# Charge-controlled microwave resistance of a p-i-n diode

**Lecturer:** We want the resistance that a forward-biased p-i-n diode presents to a microwave signal. Take a one-dimensional intrinsic layer of width $W$ and area $A$, from $x=-d$ at the p⁺ side to $x=+d$ at the n⁺ side, with $d=W/2$. Current is positive from p⁺ to n⁺, and $q$ is the positive elementary charge. The premises are:

- The injected densities are equal, $n=p$, and far above the doping and the intrinsic density.
- Carriers recombine in the layer at the rate $n/\tau$, with a constant lifetime $\tau$.
- The mobilities $\mu_n$ and $\mu_p$ are constant.
- The p⁺ side passes no electrons and the n⁺ side passes no holes.

## Problem 1: How much charge does the bias current hold?

*Let $Q=qA\int_{-d}^{d}p\,dx$ be the stored hole charge. Find its equation of motion and its value at a steady current $I$.*

**Student:** The current flows through the layer. Shouldn't the stored charge be the current times a transit time?

**Lecturer:** That would need holes that leave at the far side, and the last premise forbids it. Start from hole continuity:

$$\frac{\partial p}{\partial t}=-\frac1q\frac{\partial J_p}{\partial x}-\frac p\tau .$$

Multiply by $qA$ and integrate over the layer:

$$\frac{dQ}{dt}=A\,[J_p(-d)-J_p(d)]-\frac Q\tau .$$

At $x=-d$ the electron current vanishes, so holes carry the whole current and $AJ_p(-d)=I$. At $x=d$ the hole current vanishes. Hence

$$\frac{dQ}{dt}=I-\frac Q\tau ,\qquad Q=I\tau\ \text{ in the steady state.}$$

**Student:** So each injected hole ends by recombination, and the time that counts is $\tau$.

**Lecturer:** Yes. The electron charge has the same magnitude $Q$, because $n=p$. We don't add the two: $Q$ counts one carrier type.

## Problem 2: Does the microwave current empty the layer?

*Add a microwave current, so that the total is $I+I_1\cos\omega t$. Find the relative swing of the stored charge, with the contact conditions of Problem 1 kept throughout the cycle.*

**Student:** If $I_1$ exceeds $I$, the total current reverses during part of each cycle. Why doesn't that pull the charge out?

**Lecturer:** Reversal removes charge, but what matters is how much it removes before the current turns round again. Write $Q(t)=I\tau+Q_1(t)$. The steady part cancels, which leaves

$$\frac{dQ_1}{dt}+\frac{Q_1}{\tau}=I_1\cos\omega t .$$

The periodic solution is

$$Q_1(t)=I_1\tau\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.$$

The numerator has amplitude $\sqrt{1+\omega^2\tau^2}$. The relative swing is therefore

$$m=\frac{|Q_1|_{\max}}{I\tau}=\frac{I_1}{I}\,\frac{1}{\sqrt{1+\omega^2\tau^2}} .$$

**Student:** Then a large $I_1/I$ can be offset by a large $\omega\tau$.

**Lecturer:** Right, and $m\ll1$ is the condition for the total charge to stay near $I\tau$.

**Student:** A constant total doesn't prove that the density is constant at each point.

**Lecturer:** It doesn't. We therefore add a premise: during the microwave cycle, the density keeps its steady profile $n(x)$. Problem 2 supports this for the total charge, and for the local density we assume it.

## Problem 3: Where does the charge sit?

*Find the steady density $n(x)$ for a current density $J=I/A$. Use the Einstein relations $D_{n,p}=\mu_{n,p}V_T$ with $V_T=k_BT/q$.*

**Student:** There is an electric field in the layer, and we don't know it. Can we drop it?

**Lecturer:** We eliminate it instead. The two currents are

$$J_n=q\mu_n\left(nE+V_T n'\right),\qquad J_p=q\mu_p\left(nE-V_T n'\right).$$

Divide each by its mobility and subtract:

$$\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}=2qV_T\,n' .$$

Now insert $J_p=J-J_n$ and solve for $J_n$:

$$J_n=\frac{\mu_n}{\mu_n+\mu_p}J+qD_a n',\qquad D_a=\frac{2V_T\,\mu_n\mu_p}{\mu_n+\mu_p}.$$

In the steady state $J$ is independent of $x$, and electron continuity reads $J_n'=qn/\tau$. So

$$n''=\frac{n}{L_a^2},\qquad L_a=\sqrt{D_a\tau}.$$

Here $D_a$ is the ambipolar diffusion coefficient and $L_a$ the ambipolar diffusion length.

**Student:** And the edges?

**Lecturer:** Define the mobility asymmetry $B=(\mu_n-\mu_p)/(\mu_n+\mu_p)$. The conditions $J_n(-d)=0$ and $J_n(d)=J$ become

$$n'(-d)=-\frac{(1+B)J}{2qD_a},\qquad n'(d)=\frac{(1-B)J}{2qD_a}.$$

Put $n=a\cosh(x/L_a)+b\sinh(x/L_a)$. The difference of the two slopes fixes $a$, and their sum fixes $b$:

$$n(x)=\frac{J\tau}{2qL_a}\left[\frac{\cosh(x/L_a)}{\sinh(d/L_a)}-B\,\frac{\sinh(x/L_a)}{\cosh(d/L_a)}\right].$$

**Student:** Can I check this against Problem 1?

**Lecturer:** Integrate it. The odd term drops out, the even term gives $2L_a$, and $qA\int n\,dx=JA\tau=I\tau$.

**Student:** The profile isn't flat, though.

**Lecturer:** Let $u=d/L_a=W/(2L_a)$. The ratio of the edge densities is

$$\frac{n(-d)}{n(d)}=\frac{1+B\tanh^2u}{1-B\tanh^2u},$$

which tends to 1 as $u\to0$. In the same limit the even term tends to the constant $J\tau/(qW)$, while the odd term vanishes relative to it. A layer much shorter than $L_a$ is thus filled uniformly, with density

$$\bar n=\frac{Q}{qAW}.$$

## Problem 4: What resistance does the microwave signal meet?

*Find the resistance $R$ of the layer for a small microwave field on top of the steady one, with the density profile held fixed. Neglect displacement current here.*

**Student:** The total current contains diffusion terms. Why should I get a plain resistor?

**Lecturer:** Add the two currents of Problem 3:

$$J=q(\mu_n+\mu_p)\,nE+q(D_n-D_p)\,n' .$$

Let the field change from $E$ to $E+E_1$ with $n(x)$ fixed. The diffusion term is the same before and after, so it cancels from the change:

$$J_1=q(\mu_n+\mu_p)\,n(x)\,E_1(x).$$

The microwave current density $J_1$ is the same at each $x$. The microwave voltage is $\int E_1dx$, and

$$R=\frac{\int E_1\,dx}{AJ_1}=\frac{1}{q(\mu_n+\mu_p)A}\int_{-d}^{d}\frac{dx}{n(x)} .$$

For uniform filling, $n=\bar n=Q/(qAW)$, this becomes

$$R_0=\frac{W}{q(\mu_n+\mu_p)\,\bar n\,A}=\frac{W^2}{(\mu_n+\mu_p)\,Q}=\frac{W^2}{(\mu_n+\mu_p)\,I\tau}.$$

**Student:** The area has vanished. I was taught that a wider resistor has a lower resistance.

**Lecturer:** At fixed carrier density it does. Here we fix the current, and with it the charge. Doubling $A$ doubles the cross-section and halves $\bar n$, so the product $\bar nA$ stays put. If you fix the current density $J$ instead, then $I=JA$, and the resistance falls as $1/A$.

**Student:** And why the square of $W$?

**Lecturer:** One factor is the length of the path. The other is dilution: the same charge is spread over a longer layer.

**Student:** What if the charge isn't spread evenly? Could a clever profile beat $R_0$?

**Lecturer:** No, and the Cauchy–Schwarz inequality proves it:

$$W^2=\left(\int_{-d}^{d}\sqrt n\,\frac{1}{\sqrt n}\,dx\right)^2\le\int_{-d}^{d}n\,dx\int_{-d}^{d}\frac{dx}{n}.$$

The first integral on the right is $Q/(qA)$, so

$$R\ge\frac{W^2}{(\mu_n+\mu_p)Q},$$

with equality for uniform density. At a given charge, crowding carriers in one place costs more resistance where they are missing than it saves where they gather.

## Problem 5: How short is short enough?

*Let $R=F R_0$. Find $F$ for the profile of Problem 3, and its leading departure from 1 for small $u=W/(2L_a)$.*

**Student:** I'd expect a correction of order $W/L_a$, and that would worry me.

**Lecturer:** Let's compute it. With $y=x/L_a$ the bracket in $n(x)$ is

$$g(y)=\frac{\cosh y}{\sinh u}-B\frac{\sinh y}{\cosh u},\qquad F=\frac{1}{2u^2}\int_{-u}^{u}\frac{dy}{g(y)} .$$

Define $y_0$ by $\tanh y_0=B\tanh u$. The addition theorem gives

$$g(y)=\frac{\cosh(y-y_0)}{\sinh u\,\cosh y_0}.$$

Since $\arctan(\sinh z)$ has the derivative $1/\cosh z$,

$$F=\frac{\sinh u\,\cosh y_0}{2u^2}\Big[\arctan\sinh(u-y_0)+\arctan\sinh(u+y_0)\Big].$$

**Student:** I can't read the size of the correction from that.

**Lecturer:** Then use the relative density $n/\bar n=u\,g=1+\delta$. Its mean over the layer is 1, so $\delta$ has mean zero. To leading order in $u$,

$$\delta=\frac{y^2}{2}-\frac{u^2}{6}-B\,u\,y .$$

Both parts are of second order, because $|y|\le u$. Now $F$ is the mean of $1/(1+\delta)=1-\delta+\delta^2-\dots$ The linear term averages to zero, and the cross term in $\delta^2$ is odd in $y$. What remains is

$$F=1+\langle\delta^2\rangle+O(u^6)=1+\frac{1+15B^2}{45}\left(\frac{W}{2L_a}\right)^4+O(u^6).$$

**Student:** Fourth power, not first.

**Lecturer:** The density deviates in second order, and the resistance feels the mean square of that deviation. Notice also that $F$ contains $u$ and $B$ but no area. Independence of area at fixed current therefore survives when the layer isn't short.

## Problem 6: The silicon power switch

*A model silicon switch diode has $W=$ 50 µm and carries $I=$ 100 mA at 300 K. Assume $\tau=$ 10 µs, $\mu_n=$ 1000 cm²/(V s) and $\mu_p=$ 400 cm²/(V s). Find its resistance at 1 GHz for areas of 2 mm² and 4 mm², and test the steps that led to it. The microwave current amplitude is 10 A.*

**Lecturer:** Start with the charge.

**Student:** $Q=I\tau=$ 1 µC. Then

$$R_0=\frac{W^2}{(\mu_n+\mu_p)I\tau}$$

gives 17.9 mΩ. But first I want to know whether this layer is short. What is $L_a$?

**Lecturer:** The assumed mobilities give $D_a=$ 14.8 cm²/s, hence $L_a=$ 122 µm.

**Student:** So $W/L_a=$ 0.411. That is less than one half, but I wouldn't call it tiny.

**Lecturer:** Problem 5 tells you what it costs. Here $u=$ 0.206 and $B=$ 0.429. The full expression for $F$ puts the resistance 0.014 percent above $R_0$, which is less than one part in a thousand. The density at the p⁺ edge is 1.036 times that at the n⁺ edge.

Both curves start out flat at 1, and as the layer gets longer the leading correction climbs above the full $F$. They show $F=R/R_0$ against $W/L_a$, with the mobility asymmetry held at $B=$ 0.429. The vertical line marks our diode at $W/L_a=$ 0.411, still on the flat part.

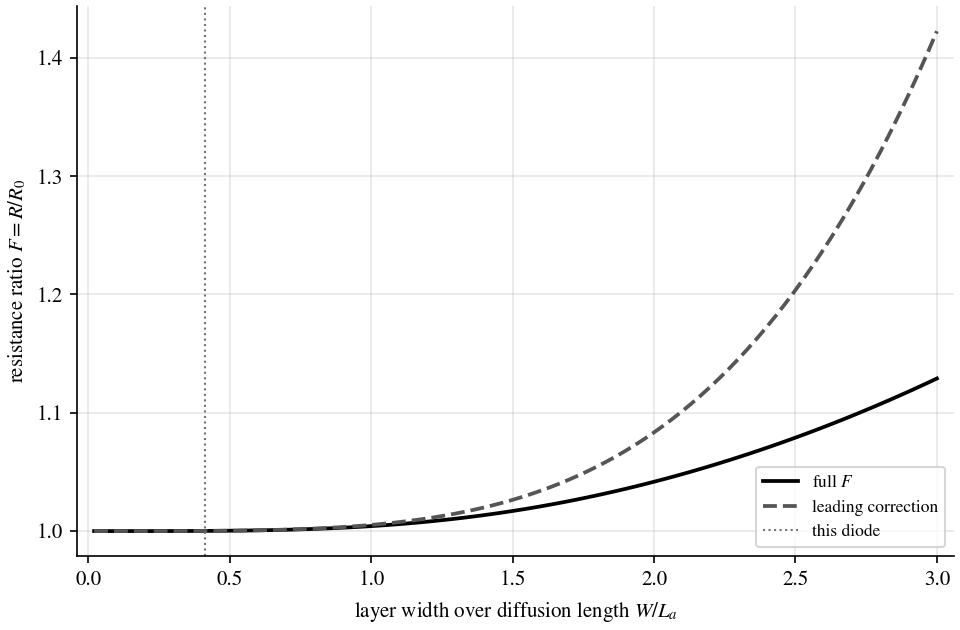

**Student:** Next objection. The microwave amplitude is 100 times the bias current.

**Lecturer:** Use Problem 2. The product $\omega\tau$ is 6.28 × 10⁴, so the relative charge swing is $m=$ 0.00159. For uniform density $R$ varies as $1/Q$, so it stays between $R_0/(1+m)$ and $R_0/(1-m)$ during the cycle. The swing is below one hundredth.

**Student:** We also neglected displacement current, and there the area should come back.

**Lecturer:** It does. For uniform density the layer is a resistor $R_0$ in parallel with a capacitor $C=\varepsilon_r\varepsilon_0A/W$. Its impedance has the real part

$$\operatorname{Re}Z=\operatorname{Re}\frac{R_0}{1+i\omega R_0C}=\frac{R_0}{1+(\omega R_0C)^2},$$

with the time factor $e^{i\omega t}$. We use the static dielectric constant $\varepsilon_r=$ 11.7 of silicon at 300 K (compiled value, Ioffe Institute) at the signal frequency too. The two areas compare as follows.

| Quantity | Smaller diode | Larger diode |
|---|---|---|
| Area (mm²) | 2 | 4 |
| Mean density $\bar n$ (cm⁻³) | 6.24 × 10¹⁶ | 3.12 × 10¹⁶ |
| Resistance $R_0$ (mΩ) | 17.9 | 17.9 |
| Capacitance $C$ (pF) | 4.14 | 8.29 |
| $\omega R_0C$ | 4.65 × 10⁻⁴ | 9.30 × 10⁻⁴ |

**Student:** The density halves, the resistance stays, and the capacitance doubles.

**Lecturer:** And $\omega R_0C$ is below one hundredth in both columns. Since its square enters $\operatorname{Re}Z$, the capacitor lowers the real part by less than one part in ten thousand.

**Student:** If I want half the resistance from the same diode?

**Lecturer:** Double the bias current, with $\tau$ and the mobilities held constant as before. The model's answer at 100 mA is

$$R\simeq\frac{W^2}{(\mu_n+\mu_p)\,I\tau},$$

that is, 17.9 mΩ for either area. It is the resistance of the intrinsic layer, and its value rests on the assumed lifetime and mobilities.